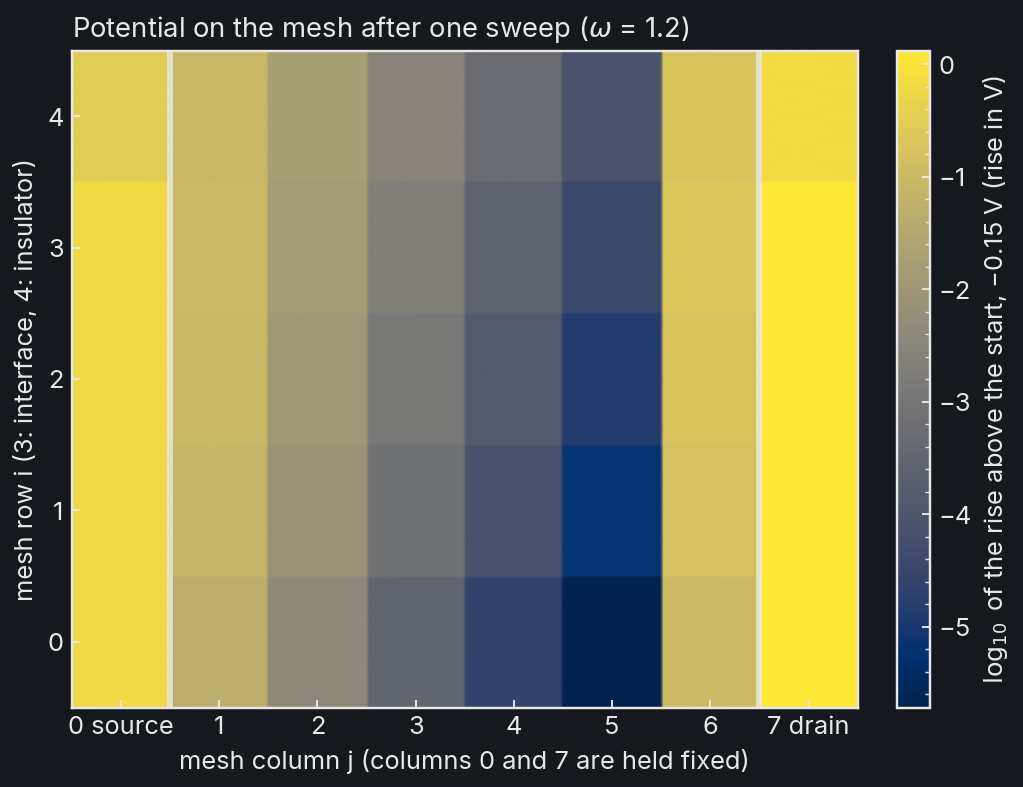

**Exercise**

The map shows a model transistor below threshold: a thin semiconductor body with the gate above its insulator. The potential obeys Poisson's equation with no charge in the body. Before the sweep, all free nodes (columns 1 to 6) stood at −0.15 V, the fixed potential at the gate. Let $u$ be the rise above that value.

The sweep visits the free nodes row by row and uses each new value at once. At every node it computes the weighted mean $t$ of the neighbours, then sets

$$u_\text{new}=u+\omega\,(t-u),\qquad \omega=1.2 .$$

In row 0, where no field crosses the bottom edge,

$$t=\frac{a\,u_\text{above}+u_\text{left}+u_\text{right}}{a+2},\qquad a=2\left(\frac{\ell}{h}\right)^2,$$

where $\ell$ is the spacing of the columns and $h$ that of the rows in the body.

1. In which direction was each row traversed, and was the bottom or the top row treated first?
2. Find $\ell/h$ from the colours of row 0.
3. Estimate $u$ at row 0, column 5 after a second sweep in the same order. By what factor has it grown?
4. In which sweep does column 1 first feel the drain? What would $\omega=1$ have changed in row 0, column 5 after the first sweep, and would it change your answer about the drain?

**Solution**

**1.** The source leaves a trail that fades across columns 1 to 5. The drain, though at a higher potential, brightens only column 6; its neighbour is the darkest node in every row. A value can travel far within one sweep only if each node is visited just after the neighbour that feeds it. The rows were therefore traversed from left to right.

For the vertical order, follow column 5 upwards: it brightens from row to row. Each row received a share from the row below, which had already been raised. The bottom row came first.

**2.** When a node in row 0 is visited, the nodes above it and to its right are still at $u=0$, except next to the drain. Its own old $u$ is zero too. In columns 1 to 5 this leaves

$$u_\text{new}=f\,u_\text{left},\qquad f=\frac{\omega}{a+2}.$$

A constant factor means equal steps on the logarithmic colour scale. Column 1 reads about −1.3 and column 5 about −5.7, so four steps cover 4.4 decades, or 1.1 per column:

$$f\approx10^{-1.1}\approx0.079,\qquad a\approx\frac{1.2}{0.079}-2\approx13.2,$$

$$\frac{\ell}{h}\approx\sqrt{\frac{13.2}{2}}\approx2.6 .$$

The mesh confirms it: 36 nm of channel in seven steps and 6 nm of body in three give $5.14/2=2.57$. The wide column spacing makes the sideways coupling weak, so a node listens mostly to the one above it.

**3.** In the second sweep, column 5 finds a raised neighbour on its right. Column 6 of row 0 has a colour near −1, hence $u\approx0.1$ V. The other contributions are much smaller, so

$$u\approx0.079\times0.1\ \text{V}\approx0.008\ \text{V}.$$

After the first sweep it was $10^{-5.7}\approx2\times10^{-6}$ V. The rise has grown about 4000-fold, because the drain's influence has arrived.

**4.** Against the direction of the sweep, influence advances one column at a time: column 6 in sweep 1, column 5 in sweep 2, and so on to column 1 in **sweep 6**.

With $\omega=1$, each factor $f$ would be smaller by 1.2. Five such factors lie between the source and column 5, so the rise there would be smaller by $1.2^5\approx2.5$, or 0.4 on the colour scale. The drain would still need six sweeps to reach column 1.

The two settings thus do different jobs. The relaxation factor $\omega$ sets how strongly each update acts; the visiting order decides how far news can travel in one sweep. Running the second sweep from right to left would carry the drain's influence to column 1 already in sweep 2, though very faintly. Neither choice alters the potential that a converged iteration reaches, since there $t=u$ at every free node.

Cost: the run behind this took 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
